## How fast can a single electron beam write, and why does the rate fall so steeply with spot size?

I'm planning a direct-write step with one focused beam from a lanthanum hexaboride emitter at 50 keV. The final lens has spherical aberration, and I can choose the aperture and the demagnification freely. Every square of side $d$, with $d$ the spot diameter, must receive $N$ electrons. What is the highest area rate, and how does it depend on $d$? I'd like to see it derived in two ways, so that I can trust the prefactor.

---

## Answer

The maximum exposed area per unit time is

$$
R_{\max}=\frac{3\pi^2}{16}\,\frac{B\,d^{14/3}}{N e\,C_s^{2/3}} .
$$

Two of the powers of $d$ come from the area of a square, two from the area of the source image, and the remaining $2/3$ from the aperture that the aberration permits.

### Conventions

- $B$ is the brightness at the target: current per unit projected area and per unit solid angle, at the landing energy.
- $\alpha$ is the half-angle of the converging beam at the target, with $\alpha\ll1$.
- $d_0$ is the diameter of the aberration-free source image, taken as a uniformly filled disc.
- $d_s=\tfrac12 C_s\alpha^3$ is the diameter of the spherical aberration disc.
- The spot diameter $d$ follows from addition in quadrature, $d^2=d_0^2+d_s^2$.
- $e$ is the elementary charge, taken positive. The beam visits squares of side $d$, one after another, and each receives the charge $Ne$.

The current follows from the definition of brightness. A cone of half-angle $\alpha$ has the projected solid angle

$$
\int_0^\alpha 2\pi\sin\theta\cos\theta\,d\theta=\pi\sin^2\alpha\simeq\pi\alpha^2 ,
$$

and the image has the area $\pi d_0^2/4$. Hence

$$
I=B\,\frac{\pi d_0^2}{4}\,\pi\alpha^2=\frac{\pi^2}{4}B\,d_0^2\alpha^2 .
$$

A wider cone admits more current from each point of the image. It also enlarges the aberration disc, so the image must shrink if $d$ is to stay the same. The maximum lies where these two effects balance.

### Derivation 1: fix the spot, maximise the current

Hold $d$ fixed and eliminate $d_0$:

$$
d_0^2=d^2-\frac{C_s^2\alpha^6}{4}.
$$

With $x=\alpha^2$ the current becomes a function of one variable,

$$
I(x)=\frac{\pi^2B}{4}\left(d^2x-\frac{C_s^2x^4}{4}\right),
\qquad 0\le x\le\left(\frac{2d}{C_s}\right)^{2/3}.
$$

The upper end of the range is where $d_0=0$. The current vanishes at both ends. Its derivative is

$$
\frac{dI}{dx}=\frac{\pi^2B}{4}\left(d^2-C_s^2x^3\right).
$$

This is positive below $x_*=(d/C_s)^{2/3}$ and negative above it, so $x_*$ gives the maximum over the whole range. The optimum half-angle is

$$
\alpha_*=\left(\frac{d}{C_s}\right)^{1/3}.
$$

At this point $C_s^2x_*^3=d^2$, so the second term in the bracket equals $d^2x_*/4$. What remains is $\tfrac34d^2x_*$, and

$$
I_{\max}=\frac{\pi^2B}{4}\cdot\frac34\,d^2\left(\frac{d}{C_s}\right)^{2/3}
=\frac{3\pi^2}{16}\,\frac{B\,d^{8/3}}{C_s^{2/3}} .
$$

One square takes the time $t=Ne/I_{\max}$. The area rate is therefore

$$
R_{\max}=\frac{d^2}{t}=\frac{d^2I_{\max}}{Ne}
=\frac{3\pi^2}{16}\,\frac{B\,d^{14/3}}{Ne\,C_s^{2/3}} .
$$

### Derivation 2: fix the current, bound the spot from below

Now turn the problem round. Let the current $I$ be given, and ask how small the spot can be. No derivative is needed.

For a given current the source image must satisfy $d_0^2=A/\alpha^2$, with

$$
A=\frac{4I}{\pi^2B}.
$$

Again write $x=\alpha^2$. The squared spot diameter is

$$
d^2=\frac{A}{x}+\frac{C_s^2x^3}{4}.
$$

Split the first term into three equal parts:

$$
d^2=\frac{A}{3x}+\frac{A}{3x}+\frac{A}{3x}+\frac{C_s^2x^3}{4}.
$$

The product of these four positive terms doesn't contain $x$:

$$
\left(\frac{A}{3x}\right)^3\frac{C_s^2x^3}{4}=\frac{A^3C_s^2}{108}.
$$

The inequality between arithmetic and geometric means says that the sum of four positive numbers is at least four times the fourth root of their product. Thus, for every half-angle,

$$
d^2\ge4\left(\frac{A^3C_s^2}{108}\right)^{1/4}.
$$

Raising both sides to the fourth power gives

$$
d^8\ge\frac{64}{27}A^3C_s^2
\quad\Longrightarrow\quad
A\le\frac34\,\frac{d^{8/3}}{C_s^{2/3}} .
$$

To convert this into a writing rate, use charge balance. The charge per unit area is $Ne/d^2$, so exposing area at the rate $R$ consumes the current $I=RNe/d^2$. Therefore

$$
A=\frac{4RNe}{\pi^2B\,d^2},
$$

and the bound on $A$ becomes

$$
R\le\frac{3\pi^2}{16}\,\frac{B\,d^{14/3}}{Ne\,C_s^{2/3}} .
$$

Equality requires the four terms to be equal, which means $d_0^2=3d_s^2$. Since the squares add up to $d^2$, this gives

$$
d_s=\frac d2,\qquad d_0=\frac{\sqrt3}{2}\,d .
$$

The first condition is $C_s\alpha^3=d$. Both conditions can be met with a free aperture and a free demagnification, so the bound is attained and is the maximum.

### What each route assumes

Both routes share these premises:

- The image and the cone are uniformly filled, and $B$ doesn't change when the aperture or the demagnification does.
- The emitter can supply the current that the optimum demands.
- Spherical aberration is the one source of blur besides the source image. Diffraction, chromatic aberration and Coulomb repulsion between beam electrons are left out.
- $C_s$ is fixed, and the discs add in quadrature.
- The beam writes all the time, without pauses for settling or stage motion. $R$ counts exposed area, so unexposed gaps in a pattern don't enter.
- $N$ is independent of $d$.

**Derivation 1** further assumes that $d$ is prescribed and that $I$ is differentiable in $\alpha^2$. It uses the sign of the derivative over the whole permitted range. This also settles the case of an aperture that can't open as far as $\alpha_*$: the current is still rising there, so the widest available aperture is best.

**Derivation 2** further assumes that the two contributions to $d^2$ are positive and vary as $\alpha^{-2}$ and $\alpha^6$. Those powers make $\alpha$ cancel from the product. With a restricted aperture the inequality remains true, but it is attained if and only if $\alpha_*$ is within reach.

The premise about $N$ decides the exponent. For independent, Poisson-distributed arrivals, the relative fluctuation of the number per square is $1/\sqrt N$. Fixing this fluctuation fixes $N$, and the rate varies as $d^{14/3}$. If you fix the charge per unit area $D=Ne/d^2$ instead, then $R_{\max}=I_{\max}/D$ varies as $d^{8/3}$.

### Numbers for your case

Take a model emitter with an assumed brightness of 10⁶ A cm⁻² sr⁻¹ at 50 keV, and a lens with an assumed $C_s$ of 50 mm. Require $N=$ 10000 electrons per square, which corresponds to a relative fluctuation of 1 %. For calculation it is convenient to write $d^{14/3}/C_s^{2/3}=d^4(d/C_s)^{2/3}$.

| $d$ (nm) | $\alpha_*$ (mrad) | $I_{\max}$ (nA) | $R_{\max}$ (mm²/s) | Time for 1 mm² (s) |
|---|---|---|---|---|
| 25 | 7.94 | 0.729 | 2.84 × 10⁻⁴ | 3520 |
| 50 | 10 | 4.63 | 0.00722 | 139 |
| 100 | 12.6 | 29.4 | 0.183 | 5.45 |

These are results of the model, since $B$ and $C_s$ are assumed. Each halving of $d$ at fixed $N$ lengthens the writing time by the factor $2^{14/3}=$ 25.4.

The spot diameter $d$ is smallest at a half-angle of 10 mrad, just before the curves of the source image and the aberration disc cross. All three diameters are plotted against $\alpha$ at a fixed current of 4.63 nA, with the same $B$ and $C_s$ as in the table. A narrower cone needs a larger source image to carry this current, while a wider one enlarges the aberration disc, so $d$ rises on both sides of its minimum of 50 nm.

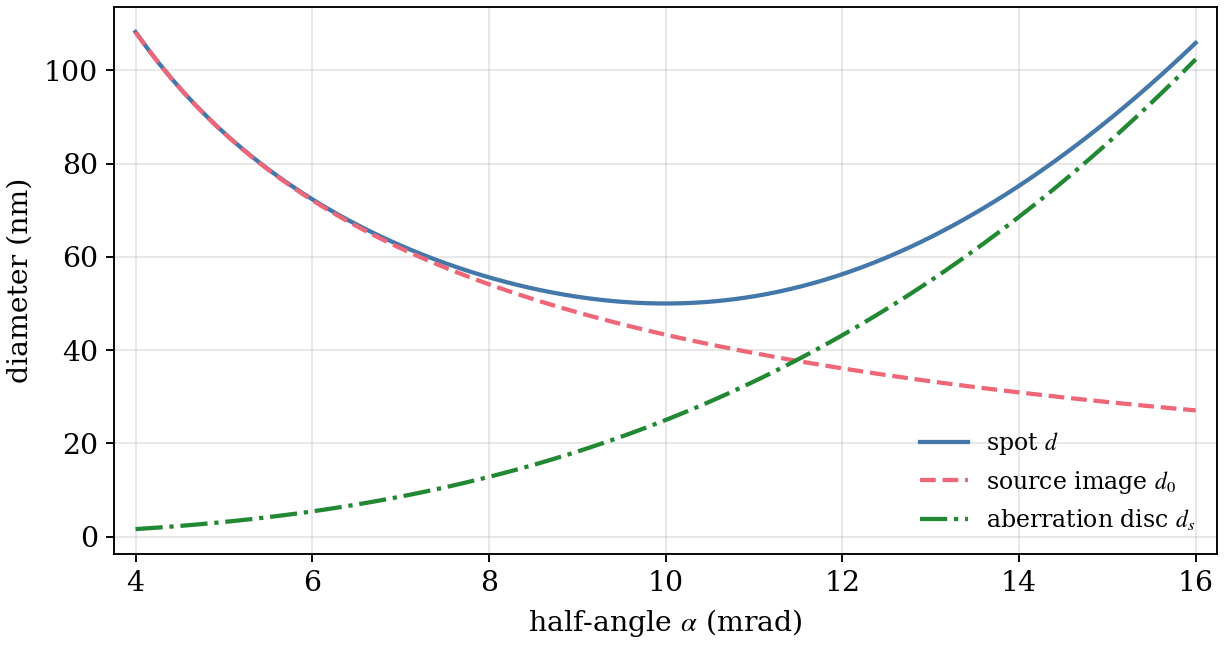

The beam energy lets you check the omission of diffraction. With electron mass $m$, kinetic energy $E$, Planck constant $h$ and speed of light $c$, the wavelength is

$$
\lambda=\frac{h}{\sqrt{2mE\left(1+E/2mc^2\right)}} ,
$$

which is 5.36 pm here. A uniformly filled circular aperture gives an Airy disc whose first dark ring has the diameter $d_\lambda=j\lambda/(\pi\alpha)$, where $j=$ 3.83 is the first positive zero of the Bessel function $J_1$. For the 50 nm spot at $\alpha_*$, $d_\lambda$ is 0.653 nm. Added in quadrature at unchanged $d_0$ and $\alpha$, it would raise $d^2$ by 0.017 %.